# Laplace form of the MP2 energy: comments on a worked silicon chain

## Problem

A hydrogen-terminated silicon chain Si₁₀H₂₂ has nine Si–Si bonds. In a model of this backbone, bond $m$ ($m=1,\dots,9$) carries one bonding orbital $b_m$, doubly occupied, and one empty antibonding orbital $a_m$. All are real and orthonormal. The electrons of the Si–H bonds and of the cores are left out, so every energy below belongs to the model.

The Fock matrix has no elements between occupied and empty orbitals. Its other data are assumed parameters:

- bonding level $\varepsilon_o$: −9 eV (assumed)
- coupling $\beta$ between bonding orbitals of adjacent bonds: −2 eV (assumed)
- antibonding level $\varepsilon_v$, without coupling between bonds: 1 eV (assumed)

The repulsion integrals that enter are $(b_m a_p|b_n a_q)=\delta_{mp}\,\delta_{nq}\,J_{mn}$, with

- $J_{mm}=J_0$: 1.5 eV (assumed)
- $J_{m,m\pm1}=J_1$: 0.3 eV (assumed)
- $J_{mn}=0$ for all other pairs.

**Find**

1. the Laplace form of the closed-shell MP2 energy and the orbital mixings that leave it unchanged;
2. the MP2 energy of the chain, from the sum over canonical orbitals and from the Laplace integral;
3. the scaling factors at $t$ = 0.2 eV⁻¹ for a reference level $\mu$ of −2 eV and for one of 3 eV;
4. the error made when localized orbitals are put into the canonical formula with diagonal Fock elements as their energies;
5. the energy from a two-point quadrature in $t$.

**Conventions.** Indices $i,j$ denote occupied and $a,b$ empty spatial orbitals; $e$ is an orbital energy. Integrals are in charge-cloud order,

$$(ia|jb)=\iint i^*(1)\,a(1)\,\frac{1}{r_{12}}\,j^*(2)\,b(2)\,d1\,d2 ,$$

where the factor $e^2/4\pi\varepsilon_0$ is included in the value, so that integrals are energies. The variable $t$ is an inverse energy, in eV⁻¹.

## Solution, as comments on one line

The line to be explained is

$$E_2=-\int_0^\infty\!dt\sum_{ijab}(i'a'|j'b')^*\,\bigl[\,2(i'a'|j'b')-(i'b'|j'a')\,\bigr],$$

$$i'=i\,e^{+t(e_i-\mu)/2},\qquad a'=a\,e^{-t(e_a-\mu)/2}.$$

### Comment 1. "2 minus 1": where the bracket comes from

With canonical spin orbitals $I,J,A,B$ the second-order energy is

$$E_2=-\frac14\sum_{IJAB}\frac{|(IA|JB)-(IB|JA)|^2}{D},\qquad D=e_a+e_b-e_i-e_j .$$

Expand the square. The two squared terms have equal sums, because exchanging the names $A$ and $B$ turns one into the other and leaves $D$ alone. The same exchange turns the cross term into its complex conjugate. Hence

$$E_2=-\frac12\sum_{IJAB}\frac{(IA|JB)^*\,[(IA|JB)-(IB|JA)]}{D}.$$

Now sum over spin. The direct term needs equal spins in $I,A$ and equal spins in $J,B$, which gives 4 choices. The exchange term needs all four spins equal, which gives 2 choices. With the factor ½,

$$E_2=-\sum_{ijab}\frac{(ia|jb)^*\,[\,2(ia|jb)-(ib|ja)\,]}{D}.$$

The sum runs over all $i,j$ and all $a,b$ independently, not over distinct pairs.

### Comment 2. "Replace 1/D": what is needed

For $D>0$,

$$\frac1D=\int_0^\infty e^{-Dt}\,dt .$$

When every empty level lies above every occupied level, each $D$ is at least twice the gap, so each integral converges. The orbital sum is finite, so sum and integral may be interchanged.

The exponential of a sum of energies is a product of four factors, one for each orbital:

$$e^{-Dt}=e^{t(e_i-\mu)}\,e^{t(e_j-\mu)}\,e^{-t(e_a-\mu)}\,e^{-t(e_b-\mu)} .$$

The level $\mu$ enters twice with each sign and cancels.

### Comment 3. "Half of t": why the exponents are halved

Each term of $E_2$ is a product of two integrals, and each of the orbitals $i,j,a,b$ occurs once in both. An orbital factor $e^{t(e_i-\mu)}$ is therefore shared between the two, and each occurrence takes its square root. One scaled integral carries $e^{-Dt/2}$; the product carries $e^{-Dt}$. The exchange integral contains the same four orbitals and so the same factor. This completes the derivation of the line.

### Comment 4. "Invariant to unitary mixing": the proof, and the star

At fixed $t$, mix the scaled orbitals within each set:

$$i''=\sum_k k'\,U_{ki},\qquad a''=\sum_c c'\,V_{ca},$$

with $U$ and $V$ unitary. Then

$$(i''a''|j''b'')=\sum_{klcd}U^*_{ki}\,U^*_{lj}\,V_{ca}\,V_{db}\,(k'c'|l'd').$$

In the exchange integral $(i''b''|j''a'')$ the same four coefficients multiply $(k'd'|l'c')$. The whole bracket therefore transforms as its first member does. Multiply by the conjugate integral and sum over $i$: the coefficients combine to

$$\sum_i U_{pi}\,U^*_{ki}=\delta_{pk},$$

and likewise for $j$, $a$ and $b$. The old expression returns.

The star matters. Take one occupied and one empty orbital, and multiply the occupied one by a phase $e^{i\varphi}$. The integral $(ia|ia)$ acquires $e^{-2i\varphi}$. Its plain square acquires $e^{-4i\varphi}$, while its squared modulus does not change. For real orbitals and real orthogonal mixing the star may be dropped.

The proof holds at each $t$ separately, so $U$ and $V$ may differ from one $t$ to the next.

### Comment 5. "Canonical orbitals of the chain"

The occupied block of the Fock matrix has $\varepsilon_o$ on its diagonal and $\beta$ beside it. Try $C_{mk}\propto\sin(mk\pi/10)$. The identity

$$\sin[(m-1)\theta]+\sin[(m+1)\theta]=2\cos\theta\,\sin m\theta$$

with $\theta=k\pi/10$ solves the eigenvalue equation inside the chain. The sine vanishes at $m=0$ and $m=10$, which also satisfies it at both ends. With normalization,

$$C_{mk}=\sqrt{\tfrac15}\,\sin\frac{mk\pi}{10},\qquad e_k=\varepsilon_o+2\beta\cos\frac{k\pi}{10},\qquad k=1,\dots,9 .$$

Since $\beta<0$, the highest occupied level is $k=9$, at −5.20 eV. The gap to $\varepsilon_v$ is 6.20 eV, so the condition $D>0$ is met.

The empty levels are degenerate, so the localized $a_m$ are themselves canonical. The integrals become

$$(k\,a_m|l\,a_n)=C_{mk}C_{nl}J_{mn},\qquad (k\,a_n|l\,a_m)=C_{nk}C_{ml}J_{mn}.$$

### Comment 6. "Sum over canonical orbitals": the reference number

Put these integrals into Comment 1, with $D_{kl}=2\varepsilon_v-e_k-e_l$:

$$E_2=-\sum_{mn}J_{mn}^2\sum_{kl}\frac{2C_{mk}^2C_{nl}^2-C_{mk}C_{nk}C_{ml}C_{nl}}{D_{kl}} .$$

For $m=n$ the numerator is $C_{mk}^2C_{ml}^2$. There are 8 adjacent pairs, each counted in both orders. The contributions are:

| Contribution | Energy / eV |
|---|---|
| same bond, direct plus exchange | −1.0519 |
| adjacent bonds, direct | −0.14991 |
| adjacent bonds, exchange | 0.00162 |
| total $E_2$ | −1.2002 |

### Comment 7. "The integrand": one matrix replaces the occupied orbitals

The scaled occupied orbitals enter through

$$X_{mn}(t)=\sum_k C_{mk}\,C_{nk}\,e^{t(e_k-\mu)}=\bigl[e^{t(\mathbf F-\mu\mathbf 1)}\bigr]_{mn},$$

where $\mathbf F$ is the occupied block of the Fock matrix. The four empty-orbital factors, two in each integral, multiply to $e^{-2t(\varepsilon_v-\mu)}$. The sums over $k$ and $l$ in the scaled integrals give

$$f(t)=e^{-2t(\varepsilon_v-\mu)}\sum_{mn}J_{mn}^2\left[\,2X_{mm}X_{nn}-X_{mn}^2\,\right],\qquad E_2=-\int_0^\infty f(t)\,dt .$$

Here $f$ is in eV² and $dt$ in eV⁻¹, so $E_2$ is in eV.

At $t=0$ the matrix $X$ is the unit matrix, and

$$f(0)=9J_0^2+32J_1^2 ,$$

which is 23.1 eV². Numerical integration over all $t$ gives

**$E_2$ = −1.2002 eV**,

in agreement with the canonical sum.

### Comment 8. "Localized orbitals": mix after scaling

Choose the mixing that would turn the canonical orbitals back into bond orbitals, $U_{km}=C_{mk}$, and apply it to the scaled ones:

$$b_m''=\sum_k C_{mk}\,k'=\sum_n b_n\,\bigl[e^{t(\mathbf F-\mu\mathbf 1)/2}\bigr]_{nm}.$$

The result is not $b_m$ times a number. It is $b_m$ with tails on other bonds. Because $\mathbf F$ couples adjacent bonds alone, a tail at distance $r$ first appears in the $r$-th power of $\mathbf F$. Relative to the centre it starts as $(t\beta/2)^r/r!$ for small $t$.

For the middle bond at $t$ = 0.2 eV⁻¹, the amplitude divided by that on the centre is −0.196 on an adjacent bond and 0.0195 on the next one. These compact orbitals give the same $f(t)$ as the nine delocalized ones, by Comment 4.

### Comment 9. "Diagonal energies": the error of skipping the tails

Suppose instead that $b_m$ goes into the formula of Comment 1 with $\varepsilon_o$ as its energy. All denominators become $D_0=2(\varepsilon_v-\varepsilon_o)$, which is 20 eV. The exchange integral between different bonds is zero, and

$$E_{\rm diag}=-\frac{9J_0^2+32J_1^2}{D_0},$$

which is −1.1565 eV. Its magnitude is too small by 43.7 meV, or 3.6 per cent of $E_2$.

The sign of the error in the direct terms follows from convexity. The weights $C_{mk}^2C_{nl}^2$ sum to 1 over $k,l$, and the mean of $D_{kl}$ with these weights is $D_0$, since $\sum_kC_{mk}^2e_k=F_{mm}=\varepsilon_o$. The function $1/D$ is strictly convex, so

$$\sum_{kl}\frac{C_{mk}^2C_{nl}^2}{D_{kl}}>\frac1{D_0}.$$

The exchange between adjacent bonds acts the other way. Its contribution is the integral of $+J_1^2X_{mn}^2e^{-2t(\varepsilon_v-\mu)}$, which is positive, and the diagonal formula misses it. In this chain the convexity effect is the larger of the two.

Putting $b_m$ into the formula of Comment 1 with $\varepsilon_o$ as its energy is compared here with the full canonical sum as $\beta$ varies, at fixed $\varepsilon_o$ = −9 eV, $\varepsilon_v$ = 1 eV, $J_0$ = 1.5 eV and $J_1$ = 0.3 eV. The two energies coincide at $\beta=0$; as the coupling strengthens, $E_2$ falls ever further below $E_{\rm diag}$, which does not depend on $\beta$. The vertical line marks the coupling of this chain, −2 eV.

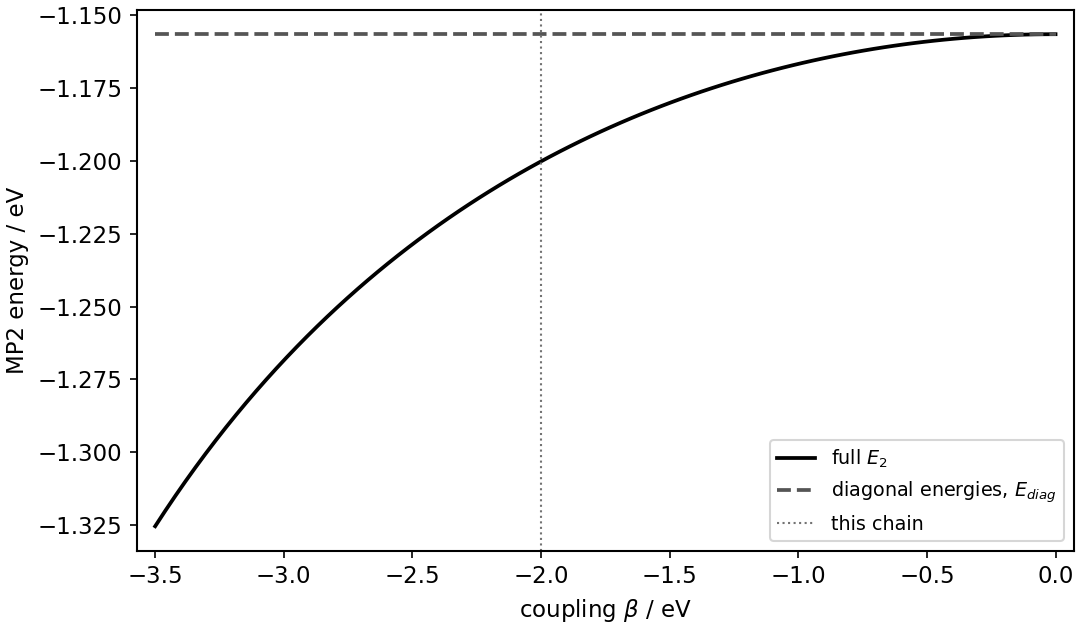

The invariance thus belongs to the scaled orbitals in the integrand. It does not belong to the formula with denominators when off-diagonal Fock elements are dropped.

### Comment 10. "μ inside the gap": a bound on factors, not on the energy

For all $t\ge0$ the occupied factor $e^{t(e_i-\mu)/2}$ is at most 1 if and only if $e_i\le\mu$. The virtual factor $e^{-t(e_a-\mu)/2}$ is at most 1 if and only if $\mu\le e_a$. Both hold for every orbital exactly when $\mu$ lies between the highest occupied and the lowest empty level, ends included.

At $t$ = 0.2 eV⁻¹:

| $\mu$ / eV | factor of highest occupied orbital | factor of an empty orbital | product |
|---|---|---|---|
| −2 | 0.726 | 0.741 | 0.538 |
| 3 | 0.441 | 1.22 | 0.538 |

The second level lies above $\varepsilon_v$. Its virtual factor exceeds 1 and grows without bound as $t$ increases, while the occupied factor shrinks to compensate. The product, and with it $f(t)$, does not depend on $\mu$. A level inside the gap keeps each separate factor bounded.

### Comment 11. "A few points in t": a quadrature by hand

Set $x=D_0t$ and write $f=e^{-x}g(x)$. The two-point Gauss–Laguerre rule,

$$\int_0^\infty e^{-x}g(x)\,dx\approx w_1g(x_1)+w_2g(x_2),$$

has its nodes at the zeros of $x^2-4x+2$:

$$x_{1,2}=2\mp\sqrt2,\qquad w_{1,2}=\frac{2\pm\sqrt2}{4}.$$

It reproduces the moments $\int_0^\infty x^ne^{-x}dx=n!$ for $n=0,1,2,3$, so it is exact for cubic $g$. Returning to $t$,

$$t_q=\frac{x_q}{D_0},\qquad W_q=\frac{w_q\,e^{x_q}}{D_0},\qquad E_2\approx-\sum_{q=1}^{2}W_q\,f(t_q).$$

| $q$ | $t_q$ / eV⁻¹ | $W_q$ / eV⁻¹ | $f(t_q)$ / eV² | $-W_qf(t_q)$ / eV |
|---|---|---|---|---|
| 1 | 0.02929 | 0.07667 | 12.95 | −0.9930 |
| 2 | 0.1707 | 0.2225 | 0.9271 | −0.2063 |

The sum is −1.1993 eV. It differs from the full integral by 0.83 meV.

Each point needs one set of scaled orbitals and no energy denominator. The mixing of Comment 4 may be chosen anew at each point, because the invariance holds for $f(t_1)$ and $f(t_2)$ separately.

## Results

- Canonical sum and Laplace integral: $E_2$ = −1.2002 eV for the model backbone.
- Localized orbitals with diagonal energies: −1.1565 eV.
- Two-point quadrature: −1.1993 eV.